## When thinning a semimetal film lowers its resistivity

A film whose faces carry conducting surface states gains a conductance that is independent of its thickness. It also loses conductance, because the same faces scatter the carriers of the interior. We calculate both contributions and find the condition under which the gain outweighs the loss, first for a film much thicker than the bulk mean free path and then for any ratio of the two lengths.

### Premises and conventions

The film fills the region $0<z<d$ and is unbounded along $x$ and $y$. A static, uniform electric field $E$ points along $x$. There is no magnetic field, and the current is calculated to first order in $E$. The sheet conductance $G$ is the current per unit width divided by $E$, and is measured in siemens. The resistivity of the film is defined by

$$\frac{1}{\rho}=\frac{G}{d}. \tag{1}$$

The statement that $\rho$ falls on thinning means $\partial\rho/\partial d>0$. The model rests on five premises.

1. **Bulk states.** The Fermi surface consists of $N$ spherical pockets of radius $k_F$ and Fermi speed $v$. Each pocket has one state per wave vector, so a spin-degenerate pocket counts twice. The carriers have charge $q=\pm e$, and their energy $\varepsilon$ depends on the distance $k$ from the centre of the pocket. They are degenerate: the equilibrium distribution $f_0$ is taken to obey $-\partial f_0/\partial\varepsilon=\delta(\varepsilon-\varepsilon_F)$.

2. **Bulk transport.** The carriers move with their group velocity and obey the semiclassical Boltzmann equation. Scattering in the interior is elastic and isotropic, with relaxation time $\tau$ and mean free path $\lambda_b=v\tau$. For this description we require $k_F\lambda_b\gg1$ and $k_Fd\gg1$.

3. **Walls.** A bulk carrier that reaches a face is reflected specularly with probability $p$, which reverses $v_z$ and preserves $v_x$ and $v_y$. Otherwise it is returned to the bulk states diffusely, with no memory of its direction. The specularity $p$ is the same for both faces and for all angles of incidence, and $0\le p<1$.

4. **Surface sheets.** Each face carries a two-dimensional band of sheet conductance $\sigma_s$. The sheets are assigned no thickness, and they exchange no carriers with the bulk states or with each other.

5. **Thinning.** A change of $d$ leaves $N$, $k_F$, $\lambda_b$, $p$ and $\sigma_s$ unchanged.

By premise 4 the interior and the two sheets are separate conductors in the same field. Their currents add, so that

$$G=G_b+2\sigma_s, \tag{2}$$

where $G_b$ is the sheet conductance of the bulk states in the presence of the walls. We write $\sigma_b$ for the conductivity of the unbounded material, measured in siemens per metre, and $\rho_b=1/\sigma_b$ for its resistivity. The product $\sigma_b\lambda_b$ then has the same dimension as $\sigma_s$.

### The distribution of the bulk carriers

Write the distribution as $f=f_0+\delta f$. It depends on position through $z$ alone. To first order in $E$ the Boltzmann equation is

$$v_z\frac{\partial\,\delta f}{\partial z}+qEv_x\frac{\partial f_0}{\partial\varepsilon}=-\frac{\delta f-\langle\delta f\rangle}{\tau}, \tag{3}$$

where the angular brackets denote the average over the Fermi surface. The term with this average describes the carriers scattered into a given state.

Describe the direction of motion by $u=v_z/v$ and by the azimuth $\varphi$ about the $z$ axis, so that $v_x=v\sqrt{1-u^2}\cos\varphi$. The driving term in Eq. (3) is proportional to $v_x$, and we look for a solution of the same form:

$$\delta f=qE\tau v_x\left(-\frac{\partial f_0}{\partial\varepsilon}\right)\psi(z,u). \tag{4}$$

Since $\cos\varphi$ averages to zero, $\langle\delta f\rangle=0$. The carrier density is therefore undisturbed, and no space charge arises to produce a field along $z$. Substituting Eq. (4) in Eq. (3) and cancelling the common factor gives

$$\lambda_b u\,\frac{\partial\psi}{\partial z}+\psi=1. \tag{5}$$

In the unbounded material $\psi$ is independent of $z$ and equals 1. In the film, $\psi$ is the fraction of the bulk response that carriers of direction $u$ have acquired at depth $z$.

From here on let $0<u\le1$, and write the two senses of motion separately as $u$ and $-u$. Introduce the reduced thickness

$$\kappa=\frac{d}{\lambda_b}.$$

The general solution of Eq. (5) is the constant 1 plus an exponential that decays away from the face which the carrier has last left:

$$\psi(z,u)=1-A_+e^{-z/(\lambda_bu)},\qquad \psi(z,-u)=1-A_-e^{-(d-z)/(\lambda_bu)}. \tag{6}$$

The amplitudes $A_\pm$ follow from premise 3. The carriers leaving a face consist of a specular part and a diffuse part. The diffuse part is isotropic, and conservation of particles fixes its size by the incident flux. The field changes that flux by an integral of $|v_z|\,\delta f$ over the incoming directions, which vanishes because $\delta f\propto\cos\varphi$. The diffuse part thus has its equilibrium value and adds nothing to $\delta f$. The specular part keeps its $v_x$ and carries over the fraction $p$ of the incident deviation. The boundary conditions are therefore

$$\psi(0,u)=p\,\psi(0,-u),\qquad \psi(d,-u)=p\,\psi(d,u).$$

With Eq. (6) they read

$$1-A_+=p\left(1-A_-e^{-\kappa/u}\right),\qquad 1-A_-=p\left(1-A_+e^{-\kappa/u}\right).$$

Subtracting one from the other gives $(A_--A_+)(1+pe^{-\kappa/u})=0$, so the two amplitudes are equal. Either equation then yields

$$A_+=A_-=\frac{1-p}{1-pe^{-\kappa/u}}. \tag{7}$$

### The conductance of the interior

The current density of the bulk states is

$$j(z)=Nq\int\frac{d^3k}{(2\pi)^3}\,v_x\,\delta f.$$

In spherical coordinates $d^3k=k^2\,dk\,du\,d\varphi$, and $d\varepsilon=\hbar v\,dk$. The delta function of premise 1 turns the radial integral into the factor $k_F^2/(\hbar v)$. The azimuthal integral of $v_x^2$ is $\pi v^2(1-u^2)$. The charge enters as $q^2=e^2$, so electron and hole pockets contribute alike. Collecting the factors,

$$j(z)=\frac{Ne^2k_F^2\lambda_b}{8\pi^2\hbar}\,E\int_0^1(1-u^2)\,\bigl[\psi(z,u)+\psi(z,-u)\bigr]\,du. \tag{8}$$

For $\psi=1$ the integral equals $4/3$, which gives the bulk conductivity

$$\sigma_b=\frac{Ne^2k_F^2\lambda_b}{6\pi^2\hbar}. \tag{9}$$

The prefactor of $E$ in Eq. (8) is accordingly $\tfrac34\sigma_b$.

To obtain $G_b$ we integrate $j/E$ across the film. By Eqs. (6) and (7), both senses of motion give the same integral:

$$\int_0^d\psi(z,\pm u)\,dz=d-(1-p)\,\lambda_b\,u\,g(\kappa/u),\qquad g(\xi)=\frac{1-e^{-\xi}}{1-pe^{-\xi}}. \tag{10}$$

The argument $\xi=\kappa/u$ is the length of a straight flight from one face to the other, in units of $\lambda_b$. Insert Eq. (10) in the integral of Eq. (8) and use $\int_0^1(1-u^2)\,du=2/3$. The outcome is the Fuchs–Sondheimer conductance, in the form

$$G_b=\sigma_b\bigl[d-\lambda_bD(\kappa)\bigr],\qquad D(\kappa)=\frac32(1-p)\int_0^1u\,(1-u^2)\,g(\kappa/u)\,du. \tag{11}$$

The walls thus remove as much conductance as a layer of bulk material of thickness $\lambda_bD$ would carry.

The function $g$ lies between 0 and 1 and tends to 1 at large argument. Since $\int_0^1u(1-u^2)\,du=1/4$, dominated convergence gives the thick-film limit of $D$:

$$D_\infty=\frac38(1-p). \tag{12}$$

It is useful to write $D$ as this limit times an average of $g$,

$$D(\kappa)=D_\infty\int_0^1w(u)\,g(\kappa/u)\,du,\qquad w(u)=4u(1-u^2), \tag{13}$$

where the weight $w$ is non-negative and has unit integral. Any bound that $g(\kappa/u)$ obeys for all $u$ then holds for $D/D_\infty$ as well.

### The conductance of a surface sheet

The condition to be derived involves the sheets through $\sigma_s$ alone. To express it in microscopic terms as well, we specify the surface band further. Let its Fermi lines have total length $L$ in the two-dimensional wave-vector plane, with one state per wave vector. Let its carriers be degenerate and relax to equilibrium in a time $\tau_s$, with a mean free path $\ell_s=v_s\tau_s$ that is constant along the lines; here $v_s$ is the local Fermi speed. Finally, let $\chi$ be the angle between the velocity and the $x$ axis, and let $\cos^2\chi$ average to $1/2$ along the lines.

The sheet is uniform in its plane, so its distribution has the form of Eq. (4) with $\psi=1$ and with $\tau_s$ in place of $\tau$. Write $d^2k=dl\,dk_\perp$, where $dl$ runs along a Fermi line and $d\varepsilon=\hbar v_s\,dk_\perp$. Then

$$\sigma_s=e^2\int\frac{d^2k}{(2\pi)^2}\,\tau_sv_x^2\left(-\frac{\partial f_0}{\partial\varepsilon}\right)=\frac{e^2\ell_s}{4\pi^2\hbar}\int\cos^2\chi\,dl=\frac{e^2L\ell_s}{8\pi^2\hbar}. \tag{14}$$

No step requires the lines to close, so Eq. (14) covers closed contours and open Fermi arcs alike.

### The thick film

Equations (1), (2) and (11) combine to give the resistivity at any value of $\kappa$:

$$\frac1\rho=\sigma_b+\frac{2\sigma_s-\sigma_b\lambda_bD(\kappa)}{d}. \tag{15}$$

For $d\gg\lambda_b$ we replace $D$ by $D_\infty$. The error of this step can be bounded. From the definition of $g$,

$$1-g(\xi)=\frac{(1-p)\,e^{-\xi}}{1-pe^{-\xi}}\le e^{-\xi},$$

because the denominator is at least $1-p$. The left side is positive, and $\xi=\kappa/u\ge\kappa$. Averaging with the weight $w$ therefore gives $0<D_\infty-D\le D_\infty e^{-\kappa}$. Equation (15) becomes

$$\frac1\rho=\sigma_b+\frac{2\sigma_s-\tfrac38(1-p)\,\sigma_b\lambda_b}{d}+r,\qquad 0<r\le\frac38(1-p)\,\sigma_b\,\frac{e^{-\kappa}}{\kappa}. \tag{16}$$

The remainder $r$ decays faster than any power of $\lambda_b/d$. Dropping it gives the first-order resistivity $\rho_1$, which is an upper bound on $\rho$ wherever $1/\rho_1$ is positive.

The gain from the sheets and the loss at the walls both scale as $1/d$ in Eq. (16), so they can be merged into one signed length,

$$d_*=\frac{2\sigma_s}{\sigma_b}-\frac38(1-p)\,\lambda_b. \tag{17}$$

In terms of this length,

$$\rho_1=\rho_b\,\frac{d}{d+d_*},\qquad \frac{\partial\rho_1}{\partial d}=\rho_b\,\frac{d_*}{(d+d_*)^2}. \tag{18}$$

The slope has the sign of $d_*$. The first-order resistivity therefore falls on thinning if and only if

$$\boxed{\,2\sigma_s>\frac38(1-p)\,\sigma_b\lambda_b\,} \tag{19}$$

Each face costs the conductance of a bulk layer of thickness $\tfrac3{16}(1-p)\lambda_b$, and Eq. (19) demands that its sheet carry more than this. When the inequality is reversed, $\rho_1$ rises on thinning although the sheets conduct. When the two sides are equal, $\rho_1=\rho_b$ at every thickness.

To the same order the sheet conductance is $G=\sigma_b(d+d_*)$, a straight line in $d$. Its slope gives $\sigma_b$, and its intercept at $d=0$ gives the difference between the two sides of Eq. (19). A positive intercept is thus a lower bound on $2\sigma_s$. The line does not determine $\sigma_s$ and $(1-p)\lambda_b$ separately, since they enter it through the single combination $d_*$.

### The condition at any thickness

Equation (19) was obtained with $D$ held at its limit. To find the sign of the slope when $d$ is comparable to $\lambda_b$ or smaller, we return to Eq. (15). Define the reduced sheet conductance

$$s=\frac{2\sigma_s}{\sigma_b\lambda_b},$$

in terms of which Eq. (19) reads $s>D_\infty$ and Eq. (15) reads

$$\frac{\rho_b}{\rho}=1+\frac{s-D(\kappa)}{\kappa}. \tag{20}$$

The derivative of the right side with respect to $\kappa$ is $-(s-D+\kappa D')/\kappa^2$, where a prime denotes the derivative of a function with respect to its argument. Using $\partial\rho/\partial d=-\rho^2\,\partial(1/\rho)/\partial d$, we find

$$\frac{\partial\rho}{\partial d}=\frac{\rho^2\sigma_b\lambda_b}{d^2}\,\bigl[s-H(\kappa)\bigr],\qquad H(\kappa)=D(\kappa)-\kappa D'(\kappa). \tag{21}$$

At a given thickness, the resistivity falls on thinning when $s>H(\kappa)$ and rises when $s<H(\kappa)$. It remains to determine the shape of $H$.

Differentiating $g$ twice gives

$$g'(\xi)=\frac{(1-p)\,e^{-\xi}}{(1-pe^{-\xi})^2}>0,\qquad g''(\xi)=-\frac{(1-p)\,e^{-\xi}\,(1+pe^{-\xi})}{(1-pe^{-\xi})^3}<0. \tag{22}$$

Both $g'$ and $w(u)/u$ are bounded, so Eq. (13) may be differentiated under the integral sign. Since $\kappa\,\partial g(\kappa/u)/\partial\kappa=\xi g'(\xi)$, the result is

$$H(\kappa)=D_\infty\int_0^1w(u)\,\eta(\kappa/u)\,du,\qquad \eta(\xi)=g(\xi)-\xi g'(\xi). \tag{23}$$

The function $\eta$ vanishes at $\xi=0$, because $g(0)=0$. It tends to 1 at large $\xi$, because $g\to1$ and $\xi g'$ decays exponentially. Its derivative is $\eta'=-\xi g''$, which is positive for $\xi>0$ by Eq. (22). Thus $\eta$ increases strictly from 0 to 1. The average in Eq. (23) inherits this behaviour: $H$ is continuous and increases strictly from 0 to $D_\infty$ as $\kappa$ runs from zero to infinity. Moreover $\kappa/u\ge\kappa$, so that

$$D_\infty\,\eta(\kappa)\le H(\kappa)<D_\infty. \tag{24}$$

The threshold for $s$ at a finite thickness is therefore lower than the thick-film threshold, but no lower than the fraction $\eta(\kappa)$ of it. Three cases follow from Eq. (21).

- **Strong sheets, $s\ge D_\infty$.** Here $s>H(\kappa)$ for every $\kappa$, and the resistivity falls on thinning at every thickness. Equation (19) is thus a sufficient condition without the restriction $d\gg\lambda_b$. In the borderline case $s=D_\infty$ the whole decrease comes from the remainder $r$ of Eq. (16).

- **Weak sheets, $0<s<D_\infty$.** The equation
$$H(\kappa_m)=s \tag{25}$$
has one root, which defines a thickness $d_m=\kappa_m\lambda_b$. For $d>d_m$ the resistivity rises on thinning, and for $d<d_m$ it falls. It has a single maximum at $d_m$, which lies within the range of premise 2 provided that $k_Fd_m\gg1$.

- **No sheets, $s=0$.** Here $s<H(\kappa)$ for every $\kappa$, and the resistivity rises on thinning at every thickness.

Under premises 1 to 5, then, $2\sigma_s\ge\tfrac38(1-p)\sigma_b\lambda_b$ is necessary and sufficient for the resistivity to fall on thinning at all thicknesses. A decrease over a limited range of thickness does not imply this inequality, because weak sheets also produce one below $d_m$.

### Three consequences

**Comparison with the bulk value.** By Eq. (20), $\rho<\rho_b$ if and only if $s>D(\kappa)$. By Eqs. (13) and (22), $D$ increases strictly from 0 to $D_\infty$. With strong sheets the film is therefore less resistive than the bulk at every thickness. With weak sheets, $\rho$ equals $\rho_b$ at the one thickness where $D=s$. Since $D-H=\kappa D'>0$, this thickness is smaller than $d_m$. Between the two, the resistivity falls on thinning while still exceeding $\rho_b$.

**The sheet resistance rises in all three cases.** Equations (2) and (11) give $\partial G/\partial d=\sigma_b(1-D')$. Because $g'$ is decreasing, $g'(\xi)<g'(0)=1/(1-p)$ for $\xi>0$. Hence

$$D'(\kappa)=\frac32(1-p)\int_0^1(1-u^2)\,g'(\kappa/u)\,du<\frac32\int_0^1(1-u^2)\,du=1,$$

and $\partial G/\partial d>0$. Thinning raises the sheet resistance $1/G$ whatever the value of $\sigma_s$. A falling resistivity means that $G$ decreases more slowly than in proportion to $d$.

**The condition in microscopic terms.** Insert Eqs. (9) and (14) in Eq. (19):

$$\frac{e^2L\ell_s}{4\pi^2\hbar}>\frac38(1-p)\,\frac{Ne^2k_F^2\lambda_b^2}{6\pi^2\hbar}.$$

The factor $e^2/(\pi^2\hbar)$ cancels, leaving a condition on the surface mean free path:

$$\ell_s>\ell_c=\frac{(1-p)\,Nk_F^2\lambda_b^2}{4L}. \tag{26}$$

Equivalently, $s/D_\infty=\ell_s/\ell_c$. Long surface Fermi lines, small bulk pockets and specular walls all lower the threshold. The bulk mean free path enters squared, because it sets both the conductivity of the interior and the depth over which a wall disturbs the current. At a fixed Fermi surface and fixed $p$, doubling $\lambda_b$ quadruples the surface mean free path that is required.

### Numerical illustration: a model for a NbAs film

Consider a NbAs film of thickness $d=$ 100 nm, represented by the model above. All the parameters that follow are assumed, so the results belong to the model and are not properties of NbAs.

For the interior we assume $N=$ 8 pockets of radius $k_F=$ 1 nm$^{-1}$, a mean free path $\lambda_b=$ 25 nm and a specularity $p=$ 0.2. For each face we assume Fermi lines of total length $L=$ 10 nm$^{-1}$ and a mean free path $\ell_s=$ 300 nm. The products that enter premise 2 are $k_F\lambda_b=$ 25 and $k_Fd=$ 100, and the reduced thickness is $\kappa=$ 4.0.

Equation (9) gives $\sigma_b=$ 8.22 × 10⁵ S/m, or $\rho_b=$ 121.6 μΩ cm. Equation (14) gives $\sigma_s=$ 9.25 mS for each face. The two sides of Eq. (19) are then

- gain from the two sheets: $2\sigma_s=$ 18.5 mS;
- loss at the two walls: $\tfrac38(1-p)\sigma_b\lambda_b=$ 6.17 mS.

The gain exceeds the loss by a factor of 3, so the resistivity falls on thinning. In the form of Eq. (26), the assumed $\ell_s$ exceeds the threshold $\ell_c=$ 100 nm by the same factor.

The length of Eq. (17) is $d_*=$ 15 nm, and Eq. (18) gives $\rho_1=$ 105.77 μΩ cm. Evaluating the integral in Eq. (11) numerically and using Eq. (15) gives $\rho=$ 105.76 μΩ cm, which is 13.1 % below the bulk value. The remainder in Eq. (16) is $r/\sigma_b=$ 1.5 × 10⁻⁴, within its bound of 0.0014. The two sheets carry the fraction $2\sigma_s/G=$ 19.6 % of the current. At this thickness Eq. (23) gives $H/D_\infty=$ 0.988, the factor by which the threshold is reduced from its thick-film value; the lower bound from Eq. (24) is $\eta(\kappa)=$ 0.926.

To place the same film on the other side of the condition, assume instead $\ell_s=$ 50 nm and leave the other parameters unchanged. Now $2\sigma_s=$ 3.08 mS is smaller than the loss, $d_*=$ −3.75 nm is negative, and $\rho=$ 126.4 μΩ cm lies above the bulk value. The table follows both cases through a range of thicknesses, with $\rho$ from Eq. (15) and $\rho_1$ from Eq. (18), all in μΩ cm.

| $d$ (nm) | $\rho$, strong sheets | $\rho_1$, strong sheets | $\rho$, weak sheets | $\rho_1$, weak sheets |
|---|---|---|---|---|
| 200 | 113.2 | 113.2 | 124.0 | 124.0 |
| 100 | 105.8 | 105.8 | 126.4 | 126.4 |
| 50 | 93.3 | 93.6 | 130.9 | 131.5 |
| 20 | 66.9 | 69.5 | 138.0 | 149.7 |
| 10 | 43.6 | 48.7 | 133.0 | 194.6 |

With weak sheets, $\rho_1$ rises at every step down the table, whereas $\rho$ passes through the maximum of Eq. (25). This maximum is 138.2 μΩ cm and lies at $d_m=$ 17.2 nm, where $k_Fd_m=$ 17. Since $d_m<\lambda_b$, it falls outside the thick-film range in which Eq. (18) was derived.

The weak-sheet curve ($\ell_s=$ 50 nm) turns over at $d_m$ in the plot of resistivity against thickness below, while its first-order form $\rho_1$ keeps climbing as the film is thinned. Without sheets $\rho$ rises on thinning throughout, and with strong sheets ($\ell_s=$ 300 nm) it falls throughout and stays just below $\rho_1$. The curves follow Eqs. (15) and (18), all with $\lambda_b=$ 25 nm, $p=$ 0.2 and the same $\rho_b$.

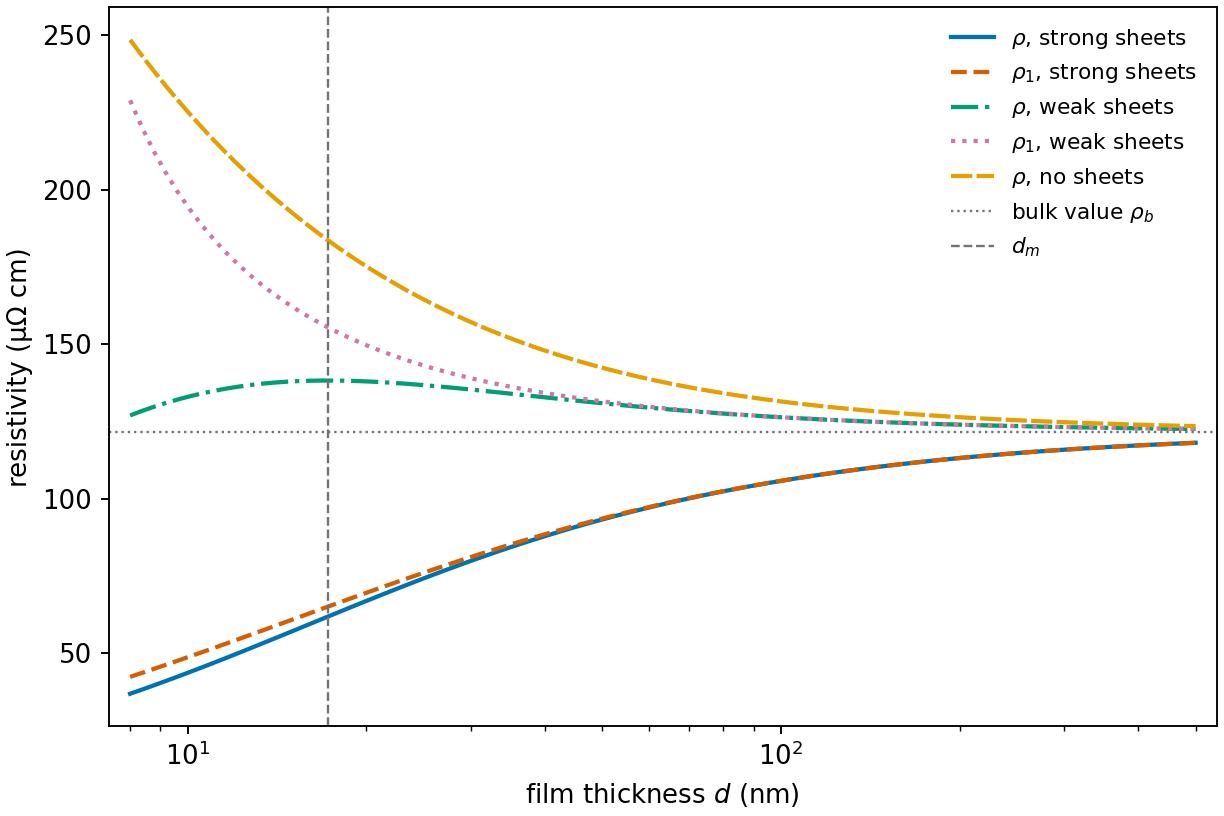

With strong sheets, $\rho$ falls at every step. Thinning the model film from 100 nm to 50 nm lowers its resistivity from 105.8 to 93.3 μΩ cm, while its sheet resistance $\rho/d$ rises from 10.6 Ω to 18.7 Ω.